Thin-slab upset rate and the figure of merit a/Lc²

The result. A sensitive slab has two faces of area a each, and a particle at normal incidence upsets it when its linear energy transfer L reaches Lc. In an isotropic flux F(>L) = A/L² that starts at Lmin < Lc, and with the edges of the slab neglected, the upset rate is

R = (a A / (2 Lc²)) [1 + 2 ln(Lc/Lmin)].

The comments below take up the words and steps of this statement in turn. The running case is a model of a bulk CMOS SRAM cell with a shallow well, with Lc = 1 MeV cm²/mg. The sensitive region is taken as a slab whose thickness t is set by the well depth.

I. COMMENTS ON THE TERMS

At “linear energy transfer”. L is the energy deposited per unit path length, divided by the density ρ of the slab. A path of length s therefore deposits the energy ρ L s, provided that L stays constant along the path.

At “flux F(>L)”. F(>L) is the omnidirectional flux: the number of particles with transfer above L per unit time and unit area, where the area is held perpendicular to each particle's own direction and all 4π steradians are summed. Isotropy then means an intensity F/(4π) per steradian. If a spectrum is instead given per steradian as B/L², then A = 4πB.

At “starts at Lmin”. There are no particles below Lmin. The total flux is thus A/Lmin², and F(>L) keeps this value for every L < Lmin.

At “upsets it when L reaches Lc”. The physical threshold is an energy Ec. At normal incidence the path is t, so Ec = ρ t Lc. At angle θ to the normal the path is t/|cos θ|, and the condition ρ L t/|cos θ| ≥ ρ t Lc becomes

|cos θ| ≤ L/Lc.

For L ≥ Lc every direction satisfies it. For L < Lc the particle must be tilted by at least arccos(L/Lc). Each crossing that satisfies the condition is counted as one upset.

At the factor 1/2. A face of area a presents the area a|cos θ| to particles from direction θ. Write μ = |cos θ|. Each hemisphere contributes 2π ∫₀¹ μ dμ = π, so the two together give 2π, and the slab is crossed at the rate

a · (F/(4π)) · 2π = a F/2.

Both sides of the slab are already included, so no further doubling is due.

At “isotropic”, if one side is shielded. Let particles arrive uniformly over one hemisphere centred on the normal, and let F count those particles. The intensity is then F/(2π), the hemisphere contributes π, and the crossing rate is again a F/2. Shielding one side of an isotropic field halves A and leaves the form of the result unchanged.

II. FIRST DERIVATION: AN EFFECTIVE AREA FOR EACH L, THEN THE SPECTRUM

At “average over directions”. Fix L and define the effective area S(L) as the upset rate per unit omnidirectional flux of particles with that L. The accepted values of μ run from 0 to m, where m is the smaller of 1 and L/Lc. Hence

S(L) = (1/(4π)) · 2 · 2π a ∫₀^m μ dμ = a m²/2.

This gives two branches:

S(L) = a L²/(2 Lc²) for Lmin ≤ L < Lc,
S(L) = a/2 for L ≥ Lc.

They meet at L = Lc. The square in the first branch has two sources: the accepted range of μ grows as L, and the mean projected area within that range also grows as L.

At “fold with the spectrum”. The flux between L and L + dL is f(L) dL, where f is minus the derivative of F(>L), because F(>L) counts the particles above L:

f(L) = −dF/dL = A (2/L³).

At “integrate below threshold”. The particles with Lmin ≤ L < Lc contribute

R₁ = ∫ (a L²/(2 Lc²)) A (2/L³) dL = (a A/Lc²) ∫ dL/L = (a A/Lc²) ln(Lc/Lmin),

with both integrals taken from Lmin to Lc. The logarithm arises because the effective area rises as L² while the spectrum falls as 1/L³. Equal ratios of L therefore contribute equal rates.

At “integrate above threshold”. Here the effective area is constant and the remaining integral is the flux above Lc:

R₂ = (a/2) F(>Lc) = a A/(2 Lc²).

At “add”. The sum is

R = R₁ + R₂ = (a A/(2 Lc²)) [1 + 2 ln(Lc/Lmin)].

At the 1 in the bracket. Let Lc approach Lmin from above. Every crossing then upsets the slab, so the rate must approach the crossing rate a A/(2 Lmin²). The formula does this through the 1. Without it the rate would vanish at the point where every crossing counts.

III. SECOND DERIVATION: TWO EXPONENTIAL VARIABLES AND A POISSON COUNT

At “choose a random crossing”. The rate can also be written as the crossing rate times the probability P that a randomly chosen crossing causes an upset. This route finds P without integrating over the spectrum.

At “the angles of crossing particles”. Represent the directions on one side of the slab by points on a unit hemisphere whose base lies in the face. A small patch dΩ projects vertically onto the base as an area cos θ dΩ. Crossings are weighted by this same product, so their projected points are spread uniformly over the unit disk. A direction at angle θ lands at radius sin θ. The crossings with cos θ < c fill the ring outside radius √(1 − c²), whose area is π − π(1 − c²) = πc². Dividing by the area π of the disk gives

P(|cos θ| < c) = c², for 0 ≤ c ≤ 1.

The other side of the slab gives the same law. The disk also supplies the crossing rate: two disks of area π at intensity F/(4π) give F/2 per unit face area.

At “take logarithms”. Define

X = 2 ln(L/Lmin), Y = −2 ln|cos θ|.

Both are non-negative. Their tail probabilities are

P(X > x) = F(>Lmin e^(x/2)) / F(>Lmin) = e^(−x),
P(Y > y) = P(|cos θ| < e^(−y/2)) = e^(−y).

Each is an exponential variable of mean 1. They are independent because the spectrum is the same in every direction.

At “the upset condition”. The condition L/|cos θ| ≥ Lc, divided by Lmin and put into logarithms, is

X + Y ≥ z, with z = 2 ln(Lc/Lmin).

At “the probability of the sum”. In a Poisson process of unit rate that starts at 0, the distance to the first event and the distance from the first to the second are independent exponential variables of mean 1. Let these distances be X and Y. The second event then lies at X + Y. It lies at or beyond z when fewer than two events fall before z. The number of events in a length z has the Poisson probabilities e^(−z) for none and z e^(−z) for one, so

P = e^(−z) (1 + z).

At “return to the rate”. Since e^(−z) = (Lmin/Lc)²,

R = (a/2) (A/Lmin²) (Lmin/Lc)² [1 + 2 ln(Lc/Lmin)]
= (a A/(2 Lc²)) [1 + 2 ln(Lc/Lmin)].

The factor Lmin² cancels outside the bracket and survives inside the logarithm.

At the meaning of the two terms. No event before z means X ≥ z, which is L ≥ Lc: the particle upsets the slab at any angle. One event before z means X < z but X + Y ≥ z: the particle is below the normal-incidence threshold and its tilt makes up the difference. The terms 1 and z thus match R₂ and R₁ of the first derivation.

IV. WHAT EACH ROUTE ASSUMES

Shared premises. Tracks are straight, L is constant across the slab, and the deposited energy is compared with a single sharp threshold Ec. The flux is isotropic with the same spectrum in every direction. Every track is assigned the full path t/|cos θ|.

First route. The angular average uses no property of the spectrum beyond its independence of direction. For any differentiable F(>L) that starts at Lmin and falls to zero at large L, the route gives

R = (a/2) [F(>Lc) + (1/Lc²) ∫ L² f(L) dL], with the integral from Lmin to Lc.

The inverse-square law enters afterwards. For F(>L) = B/L^p with p > 0 and p ≠ 2, the same integral gives

R = (a B/(2 Lc^p)) [1 + p ((Lc/Lmin)^(p−2) − 1)/(p − 2)].

As p tends to 2, the fraction multiplied by p tends to ln(Lc/Lmin), and the logarithmic result returns.

Second route. The inverse-square law enters at the start. It makes X exponential, and the exponent 2 gives X the same mean as Y. This equality allows both to be gaps of one Poisson process of constant rate. For another exponent p, X has mean 2/p, the two gaps have different rates, and the count above does not apply as written. In return, the route needs neither a differential spectrum nor a split of the range at Lc.

At “edges neglected”. Let the face be a square of side w, so a = w². The inward crossing rate per unit area of any surface is F/4. The four side walls have total area 4wt, so particles enter through them at the rate wtF(>Lmin). By isotropy they leave through them at the same rate. The formula omits tracks that enter through a side wall, and it may overcount tracks that enter through a face and leave through a side wall. Each error is at most wtF(>Lmin), and the two have opposite signs. Dividing by R = (w²/2) F(>Lmin) P gives

|relative error| ≤ (2/P) (t/w), with P = (Lmin/Lc)² [1 + 2 ln(Lc/Lmin)].

At fixed Lc and Lmin the result is therefore the limit t/w → 0. A small P makes this bound more demanding, because few crossings then cause upsets.

V. COMMENTS ON “THE RATE FOLLOWS a/Lc²”

At “up to a logarithm”. Write ℓ = ln(Lc/Lmin). At fixed A and Lmin,

R = K a/Lc², with K = (A/2)(1 + 2ℓ).

K contains Lc through ℓ, so a/Lc² is not strictly proportional to the rate. Differentiating ln R gives the local exponent

d ln R / d ln Lc = −2 + 2/(1 + 2ℓ) = −4ℓ/(1 + 2ℓ).

It starts at 0 for Lc = Lmin and, when Lc/Lmin grows without bound, tends to −2. Two cells with equal Lc have rates in the ratio of their areas a.

At the role of Lmin. At fixed Lc the corresponding exponent is

d ln R / d ln Lmin = −2/(1 + 2ℓ).

The two exponents add to −2, because R is a A/Lc² times a function of Lc/Lmin. What the logarithm takes from the dependence on Lc reappears as a dependence on the start of the spectrum.

At the measurement of a and Lc. In a parallel beam at normal incidence, upsets divided by fluence give a cross-section that is 0 for L < Lc and a for L ≥ Lc. The height and position of this step supply the figure of merit. With the beam tilted by θ, and fluence counted perpendicular to the beam, the cross-section is a|cos θ| once L/|cos θ| ≥ Lc. Dividing it by |cos θ| and plotting it against L/|cos θ| restores the same step. Averaging the undivided cross-section over all directions gives S(L) of the first derivation.

At “shallow well”. With Lc = Ec/(ρt), the figure of merit becomes

a/Lc² = a ρ² t²/Ec².

At fixed a and Ec, halving the thickness doubles Lc. The figure of merit falls to 1/4, while the rate is multiplied by

(1/4) (1 + 2ℓ + 2 ln 2)/(1 + 2ℓ),

which exceeds 1/4 because the logarithm has grown.

VI. THE SRAM MODEL IN NUMBERS

Inputs. The threshold is Lc = 1 MeV cm²/mg. The assumed parameters are a face area a = 1 µm² per cell, a spectrum that starts at Lmin = 0.1 MeV cm²/mg, and a strength A = 10⁻³ (MeV cm²/mg)²/(cm² s). The flux above Lc is then 0.00100 per cm² and second. The numbers below belong to this model in the limit t/w → 0.

Rate. The logarithm is ℓ = 2.30 and the bracket is 1 + 2ℓ = 5.61. The rate per cell is

R = 2.80 × 10⁻¹¹ upsets per second.

For an assumed array of 10⁶ such cells the expected rates add, which gives 2.80 × 10⁻⁵ upsets per second, or on average one upset per 3.57 × 10⁴ s. A track that upsets several cells counts once for each cell.

Origin of the upsets. Particles below the normal-incidence threshold cause the fraction 2ℓ/(1 + 2ℓ) = 0.822 of the upsets, which is more than half. A particle at Lmin must be tilted by at least 84.3° from the normal.

Edges. The probability that a crossing causes an upset is P = 0.0561, and the bound on the relative edge error is 35.7 t/w.

Scaling. The local exponent of Lc is −1.64, and that of Lmin is −0.357. Halving t at fixed a and Ec multiplies the rate by 0.312, compared with 1/4 from the figure of merit alone.

The upset rate per cell is plotted against Lc, with a = 1 µm², Lmin = 0.1 MeV cm²/mg and A = 10⁻³ (MeV cm²/mg)²/(cm² s) held fixed, together with the part R₂ from particles above threshold, which is strictly proportional to a/Lc². The two curves start together at Lc = Lmin and separate as Lc grows, because the logarithm makes the full rate fall more slowly than the figure of merit.

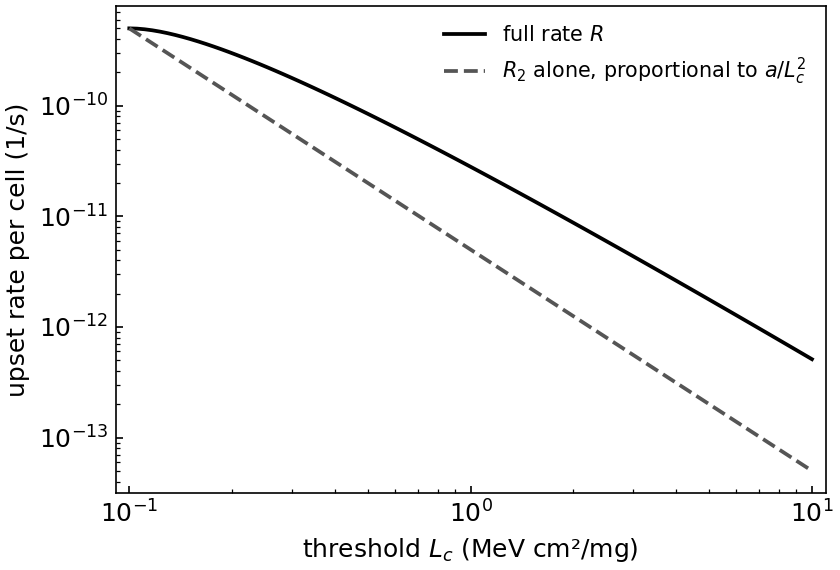

